\section*{Limits and scaling of the two-term Hamaker constant}

\textbf{Student.} The van der Waals attraction between a particle and a film across a cleaning liquid is packed into one constant with two terms. What was dropped to get two terms, and when does each of them win?

\textbf{Lecturer.} Start with the premises. Half-spaces 1 and 2 face each other across a thickness $D$ of liquid 3 at temperature $T$. All three are isotropic, nonmagnetic, local dielectrics, the liquid holds no ions, and retardation is left out. With Boltzmann's constant $k$ and Planck's constant $h=2\pi\hbar$, Lifshitz theory gives the free energy per unit area, counted from infinite separation, as
\begin{equation}
G=\frac{kT}{2\pi}{\sum_{m\ge0}}'\int_0^\infty q\ln\left(1-\Delta_{13}\Delta_{23}e^{-2qD}\right)dq,\qquad
\Delta_{j3}=\frac{\epsilon_j(i\xi_m)-\epsilon_3(i\xi_m)}{\epsilon_j(i\xi_m)+\epsilon_3(i\xi_m)}.
\end{equation}
Here $q$ is the wave number along the surfaces, $\epsilon_j(i\xi_m)$ is the relative permittivity at imaginary frequency, $\xi_m=2\pi mkT/\hbar$, and the prime halves the term $m=0$. Expand the logarithm and use $\int_0^\infty qe^{-2pqD}dq=1/(2pD)^2$ for its $p$th term, which describes $p$ round trips across the gap:
\begin{equation}\label{eq:full}
G=-\frac{A}{12\pi D^2},\qquad A=\frac32kT{\sum_{m\ge0}}'\mathrm{Li}_3(\Delta_{13}\Delta_{23}),\qquad \mathrm{Li}_3(z)=\sum_{p\ge1}\frac{z^p}{p^3}.
\end{equation}
A positive Hamaker constant $A$ means attraction.

\textbf{Student.} That needs three whole spectra, and it has infinitely many terms.

\textbf{Lecturer.} So we adopt a model. At $m=0$ each medium has its static permittivity $\epsilon_j$. At $m\ge1$ we assume that molecular rotation and lattice vibration contribute nothing, and that one ultraviolet oscillator remains, with a frequency $f$ common to the three media:
\begin{equation}
\epsilon_j(i\xi)=1+\frac{n_j^2-1}{1+x^2},\qquad x=\frac{\xi}{2\pi f}.
\end{equation}
The refractive index $n_j\ge1$ is the value well below $f$. For $j=1,2$ define
\begin{equation}
d_{j3}=\frac{\epsilon_j-\epsilon_3}{\epsilon_j+\epsilon_3},\qquad a_j=n_j^2-n_3^2,\qquad s_j=\sqrt{n_j^2+n_3^2}.
\end{equation}
The product $\Delta_{13}\Delta_{23}$ is then $d_{13}d_{23}$ at $m=0$ and $P(m\theta)$ at $m\ge1$, where
\begin{equation}
P(x)=\frac{a_1a_2}{(s_1^2+2x^2)(s_2^2+2x^2)},\qquad \theta=\frac{2\pi kT}{hf}.
\end{equation}
Now make two approximations. Replace $\mathrm{Li}_3(z)$ by $z$, and replace the sum over $m\ge1$ by $\theta^{-1}\int_0^\infty P\,dx$. Partial fractions give $\int_0^\infty P\,dx=\pi a_1a_2/[2\sqrt2\,s_1s_2(s_1+s_2)]$, so $A\approx A_0+A_f$ with the static and optical terms
\begin{equation}\label{eq:two}
A_0=\frac34kT\,d_{13}d_{23},\qquad
A_f=\frac{3hf}{8\sqrt2}\,\frac{(n_1^2-n_3^2)(n_2^2-n_3^2)}{s_1s_2(s_1+s_2)}.
\end{equation}

\subsection*{Dimensions and a reference case}

\textbf{Student.} Couldn't dimensional analysis have told us that?

\textbf{Lecturer.} It tells us part. The problem has one length, $D$, so $G$ is an energy divided by $D^2$ and $A$ is independent of $D$. The two energies $kT$ and $hf$ form one ratio, so $A/kT$ is a function of $\theta$, the permittivities and the indices. Raising $T$ and lowering $f$ are therefore the same operation on $A/kT$. The form ``constant plus constant over $\theta$'' comes from replacing the sum by an integral.

Equation~\eqref{eq:two} has two further scalings. Multiplying all static permittivities by a common factor leaves $A_0$ unchanged. Multiplying all indices by a common factor multiplies $A_f$ by that factor, since its numerator has degree four and its denominator degree three.

\textbf{Student.} Give me numbers for a silicon nitride particle on a silicon nitride film in isopropanol.

\textbf{Lecturer.} We represent that setting by a model with assumed round parameters, and the results belong to the model. For both solids assume $\epsilon_1=\epsilon_2=7.5$ and $n_1=n_2=2.0$. For the liquid assume $\epsilon_3=20$ and $n_3=1.4$, and for all three assume $f=3000$ THz. For identical solids I write $d$ and $s$ without subscripts.

At $T=300$ K we have $kT=25.9$ meV and $hf=12.4$ eV, so $\theta=0.0131$. Then $A_0=4.01$ meV and $A_f=470.5$ meV. Their sum is 474.5 meV, which is 76.0 zJ or $18.4\,kT$, and the static term supplies 0.84 percent of it.

\subsection*{Temperature and frequency}

\textbf{Student.} I object to the integral. You started it at $x=0$, but the static term already covers $m=0$. You have counted that region twice.

\textbf{Lecturer.} Yes, and we can find the excess by doing the sum. Call $A_{\rm lin}$ the result of the first approximation alone. Split $P$ into partial fractions and use
\begin{equation}
{\sum_{m\ge0}}'\frac1{s_j^2+2\theta^2m^2}=\frac{\pi\coth u_j}{2\sqrt2\,\theta s_j},\qquad u_j=\frac{\pi s_j}{\sqrt2\,\theta}.
\end{equation}
This sum includes half of $P_0=P(0)=a_1a_2/(s_1s_2)^2$, which has to be removed:
\begin{equation}\label{eq:lin}
A_{\rm lin}=A_0-\frac34kTP_0+\frac{3hf}{8\sqrt2}\,\frac{a_1a_2}{s_2^2-s_1^2}\left(\frac{\coth u_1}{s_1}-\frac{\coth u_2}{s_2}\right).
\end{equation}
For identical solids the limit $s_2\to s_1$ gives
\begin{equation}\label{eq:same}
A_{\rm lin}=A_0-\frac34kTP_0+A_f\left(\coth u+\frac{u}{\sinh^2u}\right).
\end{equation}
At small $\theta$ the last bracket tends to $1+(2+4u)e^{-2u}$. Apart from exponentially small terms, the correction for discreteness is thus $-\frac34kTP_0$. It has the same power of $T$ as the static term, so cooling does not make it small compared with $A_0$. Our model has $u=414$ and $P_0=0.117$, and the correction is $-2.27$ meV.

\textbf{Student.} And at large $\theta$? Your $A_f$ contains no temperature, so it seems to survive any heating.

\textbf{Lecturer.} The sum shows that it does not. For $\theta\gg s_j$ every term with $m\ge1$ lies in the tail of $P$, where
\begin{equation}
P(m\theta)\approx\frac{a_1a_2}{4\theta^4m^4}\left(1-\frac{s_1^2+s_2^2}{2\theta^2m^2}\right).
\end{equation}
With the Riemann zeta values $\zeta(4)=\pi^4/90$ and $\zeta(6)=\pi^6/945$,
\begin{equation}
A_{\rm lin}\approx A_0+\frac{\pi^4a_1a_2\,kT}{240\,\theta^4}\left(1-\frac{\pi^2(s_1^2+s_2^2)}{21\,\theta^2}\right).
\end{equation}
At fixed material parameters the optical part falls as $T^{-3}$, or as $f^4$ when $f$ is lowered, and the static term remains.

We define two temperature scales for identical solids. The first, $T_q$, is defined by $u=T_q/T$. At the second, $T_\times$, the static term equals the optical part $A_f-\frac34kTP_0$:
\begin{equation}
kT_q=\frac{s\,hf}{2\sqrt2},\qquad kT_\times=\frac{4A_f}{3(d^2+P_0)}.
\end{equation}
The second formula presupposes large $u$ at $T_\times$; in the model $u=5.53$ there. With the parameters held fixed, $T_q/T=414$ and $T_\times/T=74.9$. The reference case lies far on the low-temperature side of both.

\subsection*{Strength of the contrast}

\textbf{Student.} You also threw away every round trip after the first. Why should that be allowed when the solid and the liquid differ so much?

\textbf{Lecturer.} For identical solids each argument $z$ of $\mathrm{Li}_3$ lies between 0 and 1. Then $z^p\le z$, so $z\le\mathrm{Li}_3(z)\le\zeta(3)z$ and
\begin{equation}
A_{\rm lin}\le A\le\zeta(3)A_{\rm lin},\qquad \zeta(3)=1.202.
\end{equation}
That bound holds at any contrast. At weak contrast the leading correction comes from $z^2/8$, which adds $A_0d^2/8$ to the static term. For the optical term put $y=\sqrt2\,x/s$, so that $P=P_0/(1+y^2)^2$. The integrals of $(1+y^2)^{-2}$ and $(1+y^2)^{-4}$ from zero to infinity are $\pi/4$ and $5\pi/32$, so the relative correction is $5P_0/64$. For small $\theta$ and weak contrast, therefore,
\begin{equation}\label{eq:corr}
A\approx A_0\left(1+\frac{d^2}{8}\right)+A_f\left(1+\frac{5P_0}{64}\right)-\frac34kTP_0.
\end{equation}
The second round trip adds 0.103 meV to the static term and 4.31 meV to the optical term. Equation~\eqref{eq:corr} gives 476.6 meV, and numerical summation of Eq.~\eqref{eq:full} with the same model spectra gives 476.7 meV. The two-term formula is low by 0.47 percent.

\subsection*{Static permittivity}

\textbf{Student.} Then one correction that you dropped is larger than the static term that you kept. Can a much more polar liquid make that term matter?

\textbf{Lecturer.} It saturates. For identical solids put $r=\epsilon_1/\epsilon_3$ and $L=\ln r$. Then $d=(r-1)/(r+1)=\tanh(L/2)$, and
\begin{equation}
\frac{A_0}{\frac34kT}=d^2\approx
\begin{cases}
1-4r, & r\ll1,\\
\frac14L^2\left(1-\frac16L^2\right), & |L|\ll1,\\
1-4/r, & r\gg1.
\end{cases}
\end{equation}
The crossover to saturation, defined by $d^2=1/2$, lies at $r=3\pm2\sqrt2$. The model has $r=0.375$, between these two values, and $d^2=0.207$. No choice of $\epsilon_3$ raises $A_0$ above $\frac34kT=19.4$ meV, which is 4.1 percent of the present $A_f$. For the static term to win at this temperature and frequency, the optical contrast has to shrink.

\subsection*{Refractive index}

\textbf{Student.} How fast does the optical term shrink? With $(n_1^2-n_3^2)^2$ on top I would also expect it to grow as $n_1^4$.

\textbf{Lecturer.} The denominator takes away three of those powers. For identical solids put $t=n_1/n_3=1+\eta$:
\begin{equation}\label{eq:index}
A_f=\frac{3hf\,n_3}{16\sqrt2}\,\frac{(t^2-1)^2}{(t^2+1)^{3/2}}.
\end{equation}
Near matching the numerator of the last fraction is $4\eta^2(1+\eta+\dots)$ and its denominator is $2\sqrt2\,(1+3\eta/2+\dots)$. Far from matching we expand in $t^2$ or $1/t^2$. The three regimes are
\begin{equation}
A_f\approx
\begin{cases}
\dfrac{3hf\,n_3}{16\sqrt2}\left(1-\dfrac72t^2\right), & t\ll1,\\[2ex]
\dfrac{3hf\,n_3}{16}\,\eta^2\left(1-\dfrac\eta2\right), & |\eta|\ll1,\\[2ex]
\dfrac{3hf\,n_1}{16\sqrt2}\left(1-\dfrac{7}{2t^2}\right), & t\gg1.
\end{cases}
\end{equation}
Growth at large $n_1$ is linear because $P_0$ saturates at 1 while the width $s/\sqrt2$ of $P(x)$ keeps increasing. The leading quadratic and linear laws cross where $(t-1)^2=t/\sqrt2$, whose root above 1 is $t=2.27$. The model has $t=1.43$, on the quadratic side. The leading quadratic law gives 598 meV there, an overestimate, in line with the negative sign of its correction.

Logarithmic differentiation of Eq.~\eqref{eq:index} gives the sensitivity to the liquid:
\begin{equation}
\frac{\partial\ln A_f}{\partial\ln n_3}=-\frac{4}{t^2-1}-\frac{3}{t^2+1}=-4.83.
\end{equation}
To first order, raising the liquid's index by one percent lowers $A_f$ by 4.8 percent.

\textbf{Student.} So how closely must the indices match before the static term takes over?

\textbf{Lecturer.} Set $A_f=A_0$ in the matching regime. This gives $\eta^2(1-\eta/2)=\eta_0^2$, and one iteration yields
\begin{equation}
\eta\approx\pm\eta_0+\frac{\eta_0^2}{4},\qquad \eta_0=2|d|\sqrt{\frac{kT}{n_3hf}}.
\end{equation}
With the model's liquid and static permittivities, $\eta_0=0.0351$, and the static term is the larger one for solid indices between 1.351 and 1.450. Near matching $P_0\approx\eta^2$, so the discreteness correction vanishes as $\eta^2$ and the optical round-trip correction as $\eta^4$, while $A_0$ stays finite. That is the regime in which the static term controls the attraction.

The optical term climbs through the static term at $\eta\approx0.035$, follows the quadratic law at first, and bends toward the linear law around $\eta=1.27$, where those two laws cross. The plot shows both terms for identical solids with $n_1>n_3$, at fixed $n_3=1.4$, $f=3000$ THz, $T=300$ K and static permittivities. At the reference case, $\eta=0.429$, $A_f$ already exceeds $A_0$ by two orders of magnitude.

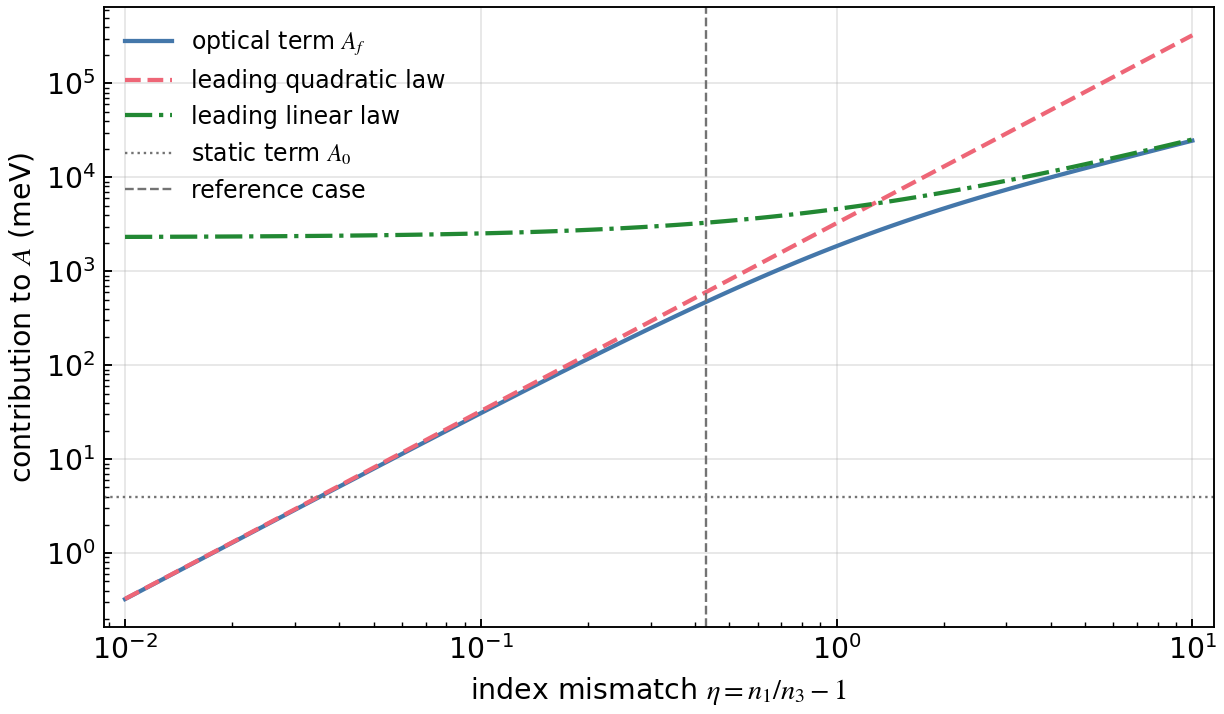

\subsection*{Sign, and the force on a particle}

\textbf{Student.} For cleaning I would rather have repulsion. Can I get it by overshooting the match?

\textbf{Lecturer.} Not with identical solids: every argument in Eq.~\eqref{eq:full} is then a square, so $A\ge0$. For different solids $A_f$ is negative when $n_3$ lies between $n_1$ and $n_2$, and $A_0$ is negative when $\epsilon_3$ lies between $\epsilon_1$ and $\epsilon_2$. Keep the particle, body 1, as it is and let the film's index $n_2$ approach $n_3$. Then $a_2\approx2n_3(n_2-n_3)$ and $s_2\approx\sqrt2\,n_3$, so
\begin{equation}
A_f\approx\frac{3hf}{8}\,\frac{a_1(n_2-n_3)}{s_1(s_1+\sqrt2\,n_3)}.
\end{equation}
The two-term constant changes sign at
\begin{equation}
n_2-n_3\approx-\frac{2kT}{hf}\,d_{13}d_{23}\,\frac{s_1(s_1+\sqrt2\,n_3)}{a_1}.
\end{equation}
This offset is linear in $kT/hf$, whereas the window for identical solids scales as its square root, because here one optical contrast vanishes instead of two. With the static permittivities unchanged, the model turns repulsive for film indices below 1.3954.

\textbf{Student.} All of this is for flat plates, and a particle brings a second length.

\textbf{Lecturer.} For a sphere of radius $R\gg D$ the Derjaguin approximation gives the force as $2\pi RG(D)$. Integrating it from infinite separation gives the interaction energy $W$, so that
\begin{equation}
|F|=\frac{|A|R}{6D^2},\qquad W=-\frac{AR}{6D}.
\end{equation}
The speed of light $c$ supplies a third length. Leaving out retardation means replacing the decay constant $\sqrt{q^2+\epsilon_j(i\xi)\xi^2/c^2}$ of the field by $q$. At the scales $q=1/(2D)$ and $\xi=2\pi f$, and with $\epsilon_j(i\xi)\le n_j^2$, that premise is met for $D\ll c/(4\pi fn_{\max})$, where $n_{\max}$ is the largest index. This length is 3.98 nm in the model.

Take $R=25$ nm and an assumed gap $D=0.4$ nm, with the liquid still treated as a continuum. The two-term constant gives an attraction of 1.98 nN and a binding energy of 4.94 eV, or $191\,kT$. In general $|W|/kT=(A/6kT)(R/D)$ for attraction, and the model's prefactor is 3.06. Since that exceeds 1, every particle of this model that meets the premises $D\ll R$ and $D\ll c/(4\pi fn_{\max})$ is bound by many times $kT$.